\section{Havnes effect: charge reduction at high dust density}

In a plasma that contains many small particles (``dust grains''), each grain carries less negative charge than a lone grain would at the same ion density and temperatures. The grains bind electrons, the density of free electrons falls, and a smaller surface potential is then enough to balance the electron and ion currents. This page derives the equation for the charge, shows that it has one solution for a negative grain, and finds its limits at low and high dust density.

\subsection{Premises and notation}

\begin{enumerate}
\item The grains are identical spheres of radius $a$ and number density $n_d$. Each carries the charge $-|Z|e$, distributed with spherical symmetry, where $e>0$ is the elementary charge. The number $|Z|$ is treated as continuous.
\item The potential around a grain is the Coulomb potential of its own charge. Its zero is the plasma potential far from the grain.
\item Far from a grain, electrons (density $n_e$, mass $m_e$, temperature $T_e$) and singly charged positive ions ($n_i$, $m_i$, $T_i$) have Maxwellian velocity distributions without drift. They approach the grain without collisions. There are no negative ions.
\item Every electron or ion that reaches the surface gives up its charge there, and the surface emits no electrons.
\item The charge is stationary, and the plasma including its dust is neutral on average:
\begin{equation}
n_i = n_e + |Z|\,n_d .
\label{eq:neutral}
\end{equation}
\item When $n_d$ is varied, $n_i$, $T_e$, $T_i$ and $a$ are held fixed.
\end{enumerate}

Temperatures are in kelvin, $k$ is the Boltzmann constant, and SI units are used. Two dimensionless constants describe the plasma:
\begin{equation}
\tau=\frac{T_e}{T_i},\qquad
s=\sqrt{\frac{m_e T_i}{m_i T_e}} .
\label{eq:constants}
\end{equation}
The mean thermal speeds are $\bar v_{e,i}=\sqrt{8kT_{e,i}/(\pi m_{e,i})}$, so $s=\bar v_i/\bar v_e$. The last premise is $s<1$: the ions are slower on average than the electrons.

\subsection{Step 1: potential and charge}

By premise 2, the surface potential is $\phi=-|Z|e/(4\pi\varepsilon_0 a)$. The permittivity of the grain material does not enter, because the field outside a spherically symmetric charge depends on the total charge alone. We measure the potential in units of the electron temperature:
\begin{equation}
z=-\frac{e\phi}{kT_e}=\frac{|Z|e^2}{4\pi\varepsilon_0 a\,kT_e},
\qquad
|Z|=\frac{4\pi\varepsilon_0 a\,kT_e}{e^2}\,z .
\label{eq:z}
\end{equation}
A negative grain has $z>0$.

\subsection{Step 2: which particles hit the grain}

Consider a particle with kinetic energy $E$ far from the grain and impact parameter $b$. Let $U$ be its potential energy at the surface: $U=+zkT_e$ for an electron and $U=-zkT_e$ for an ion. At distance $r$ the potential energy is $Ua/r$. Conservation of angular momentum gives the energy of the transverse motion as $Eb^2/r^2$. With $w=a/r$, the energy left for radial motion is
\begin{equation}
g(w)=E-Uw-E\,\frac{b^2}{a^2}\,w^2,\qquad 0\le w\le 1 .
\label{eq:radial}
\end{equation}
The particle reaches the surface with radial energy to spare if $g(1)>0$, provided that $g$ does not vanish on the way. It does not: $g$ is concave in $w$, so it lies on or above the straight line between $g(0)=E>0$ and $g(1)>0$. The condition $g(1)>0$ means $b<b_c$ with $b_c^2=a^2(1-U/E)$. The collection cross-section is therefore
\begin{equation}
\sigma(E)=\pi a^2\left(1-\frac{U}{E}\right)\quad\text{for }E>U,
\qquad \sigma=0\quad\text{otherwise}.
\label{eq:sigma}
\end{equation}
This is the orbital-motion-limited (OML) cross-section. It is smaller than $\pi a^2$ for the repelled electrons and larger for the attracted ions.

\subsection{Step 3: collection rates}

A species of density $n$ and Maxwellian speed distribution $F(v)$ hits the grain at the rate $n\int v\,\sigma F\,dv$. Substituting $y=E/(kT)=mv^2/(2kT)$ turns the weight $vF(v)\,dv$ into $\bar v\,y\,e^{-y}\,dy$.

For electrons, $U/E=z/y$, and only those with $y>z$ arrive:
\begin{equation}
R_e=\pi a^2 n_e\bar v_e\int_z^\infty (y-z)\,e^{-y}\,dy
=\pi a^2 n_e\bar v_e\,e^{-z}.
\label{eq:Re}
\end{equation}

For ions, $U/E=-zT_e/(T_iy)=-\tau z/y$, and all energies contribute:
\begin{equation}
R_i=\pi a^2 n_i\bar v_i\int_0^\infty (y+\tau z)\,e^{-y}\,dy
=\pi a^2 n_i\bar v_i\,(1+\tau z).
\label{eq:Ri}
\end{equation}

\subsection{Step 4: the charge equation}

A stationary charge requires $R_e=R_i$. Dividing both rates by $\pi a^2n_i\bar v_e$ gives
\begin{equation}
\frac{n_e}{n_i}\,e^{-z}=s\,(1+\tau z).
\label{eq:balance}
\end{equation}
Neutrality, equation (\ref{eq:neutral}), supplies the density ratio. With $|Z|$ from equation (\ref{eq:z}),
\begin{equation}
\frac{n_e}{n_i}=1-\frac{|Z|n_d}{n_i}=1-Pz,
\qquad
P=\frac{4\pi\varepsilon_0 a\,kT_e}{e^2}\,\frac{n_d}{n_i}.
\label{eq:P}
\end{equation}
We call $P$ the Havnes parameter, here defined with the ion density in the denominator. Inserting the ratio into the balance yields
\begin{equation}
\boxed{(1-Pz)\,e^{-z}=\sqrt{\frac{m_eT_i}{m_iT_e}}\left(1+\frac{T_e}{T_i}\,z\right)}
\label{eq:havnes}
\end{equation}

\subsection{Step 5: one solution, and it falls with dust density}

Equation (\ref{eq:havnes}) cannot be solved for $z$ in elementary steps, but it can be solved for $P$. Multiplying by $e^z$ and rearranging gives
\begin{equation}
Pz=h(z),\qquad h(z)=1-s(1+\tau z)\,e^{z},\qquad P=\frac{h(z)}{z}.
\label{eq:inverse}
\end{equation}
The function $h$ starts at $h(0)=1-s>0$ and decreases steadily to $-\infty$, so it has one positive zero, $z_0$. Between $0$ and $z_0$ both $h$ and $1/z$ are positive and decreasing. Their product $P$ therefore falls steadily from $\infty$ at $z\to0$ to $0$ at $z=z_0$. Beyond $z_0$ no positive $P$ occurs.

Hence each $P>0$ belongs to exactly one $z>0$, and a larger $P$ means a smaller $z$. Under premise 6, $P$ is proportional to $n_d$ and $|Z|$ is proportional to $z$. The charge per grain thus decreases as the dust density rises, which is the Havnes effect.

The fraction of the negative charge that sits on the dust is $|Z|n_d/n_i=Pz=h(z)$. It increases as $z$ falls. More dust therefore binds more electrons in total, although each grain holds fewer.

\subsection{Step 6: the two limits}

\textbf{Low dust density.} For $P\to0$, $z\to z_0$, where
\begin{equation}
e^{-z_0}=s(1+\tau z_0).
\label{eq:lone}
\end{equation}
This is the balance for a lone grain, with $n_e=n_i$.

\textbf{High dust density.} For $P\to\infty$, $z\to0$ and $h(z)\to1-s$. Therefore
\begin{equation}
Pz\to 1-s,\qquad
|Z|\,\frac{n_d}{n_i}\to 1-s,\qquad
\frac{n_e}{n_i}\to s .
\label{eq:limit}
\end{equation}
The free electrons do not vanish completely. As the surface potential goes to zero, equal currents require $n_e\bar v_e=n_i\bar v_i$, which is the last relation in equation (\ref{eq:limit}).

The first correction follows from $h(z)=1-s-s(1+\tau)z+O(z^2)$. Inserting the leading result $z=(1-s)/P$ gives
\begin{equation}
|Z|=\frac{n_i}{n_d}\,(1-s)\left[1-\frac{s(1+\tau)}{P}+O(P^{-2})\right].
\label{eq:correction}
\end{equation}

Bounds that hold at any $P>0$ are also available. Since $h<1$, equation (\ref{eq:inverse}) implies $z<1/P$. Because $h$ decreases, its value lies between $h(1/P)$ and $h(0)$:
\begin{equation}
\frac{n_i}{n_d}\left[1-s\left(1+\frac{\tau}{P}\right)e^{1/P}\right]
<|Z|<\frac{n_i}{n_d}\,(1-s).
\label{eq:bounds}
\end{equation}
If $s\ll1$, $P\gg1$ and $s\tau/P\ll1$, both ends approach $n_i/n_d$. To leading order,
\begin{equation}
\boxed{z\simeq\frac1P,\qquad |Z|\simeq\frac{n_i}{n_d}}
\label{eq:simple}
\end{equation}
In this regime the ion supply per grain sets the charge, and the radius and electron temperature drop out.

\subsection{Numerical illustration: silicon grains in a silane--hydrogen plasma}

Take silicon spheres of diameter 20 nm, so $a=10.0$ nm, at a density $n_d=10^{9}\,\mathrm{cm^{-3}}$. The model plasma has the assumed values $n_i=5 \times 10^{9}\,\mathrm{cm^{-3}}$, $kT_e=3$ eV and $kT_i=0.03$ eV. Its single ion species is assumed to be $\mathrm{SiH_3^+}$, with a mass of 31 amu.

\textbf{Constants.} Equation (\ref{eq:constants}) gives $\tau=100$ and $s=0.0421\,\%$. Equation (\ref{eq:P}) gives $P=4.17$.

\textbf{Lone grain.} The root of equation (\ref{eq:lone}) is $z_0=2.32$. It corresponds to $|Z|=48.4$ and a surface potential of $-6.97$ V.

\textbf{Grain among the others.} The root of equation (\ref{eq:havnes}) is $z=0.237$. The results are:
\begin{itemize}
\item The charge number is $|Z|=4.934$, smaller than that of the lone grain by a factor of 9.80.
\item The surface potential is $-0.711$ V.
\item The free electron density is $n_e=6.58 \times 10^{7}\,\mathrm{cm^{-3}}$, which is 1.32 \% of the ion density.
\end{itemize}

\textbf{Checks.} The bounds in equation (\ref{eq:bounds}) are 4.933 and 4.998, and the computed charge lies between them. The simple estimate is $n_i/n_d=5.00$. Equations (\ref{eq:Re}) and (\ref{eq:Ri}) give the same collection rate, $1.89 \times 10^{4}\,\mathrm{s^{-1}}$ per grain, for electrons and for ions. Under the assumed conditions, the model grains therefore hold 98.7 \% of the negative charge in the plasma.

The plot below shows the charge number $|Z|$ against the dust density $n_d$ for these grains of radius $a=10.0$ nm, with $n_i=5 \times 10^{9}\,\mathrm{cm^{-3}}$, $kT_e=3$ eV, $kT_i=0.03$ eV and the ion mass held fixed. The full solution leaves the lone-grain value as $n_d$ rises and approaches the estimate $n_i/n_d$ at high dust density. The two limits cross at $n_d=1.03 \times 10^{8}\,\mathrm{cm^{-3}}$, where the full solution lies visibly below both.

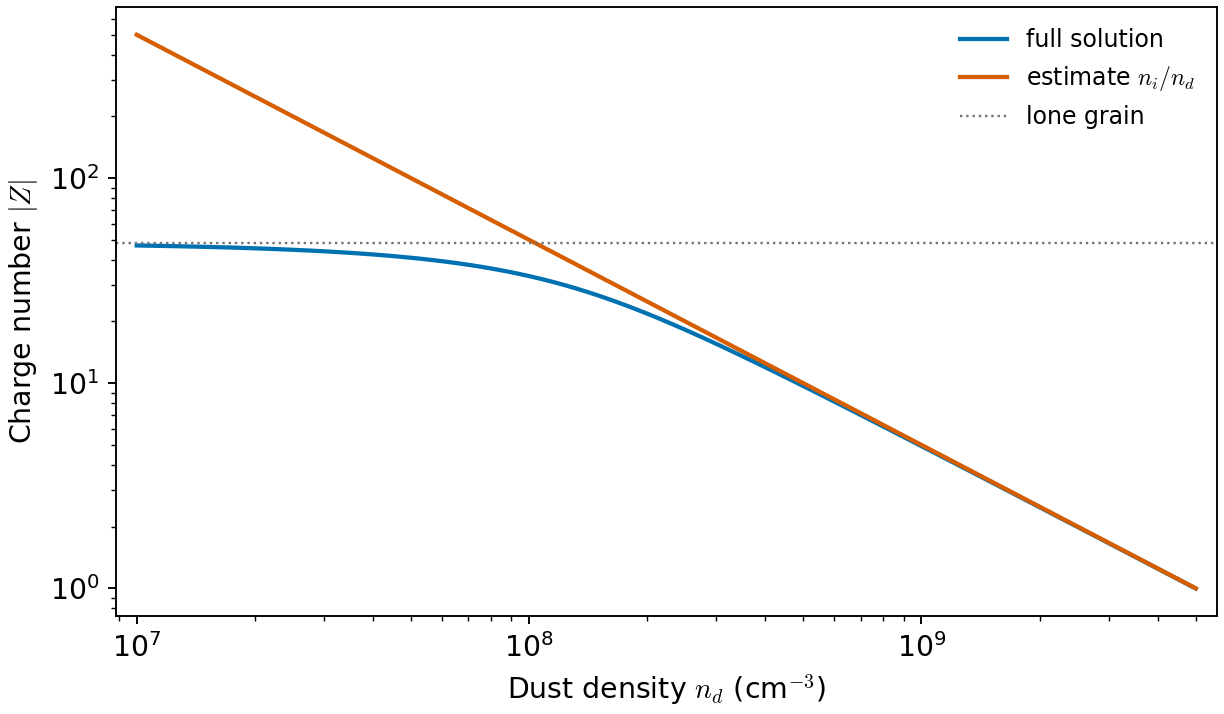

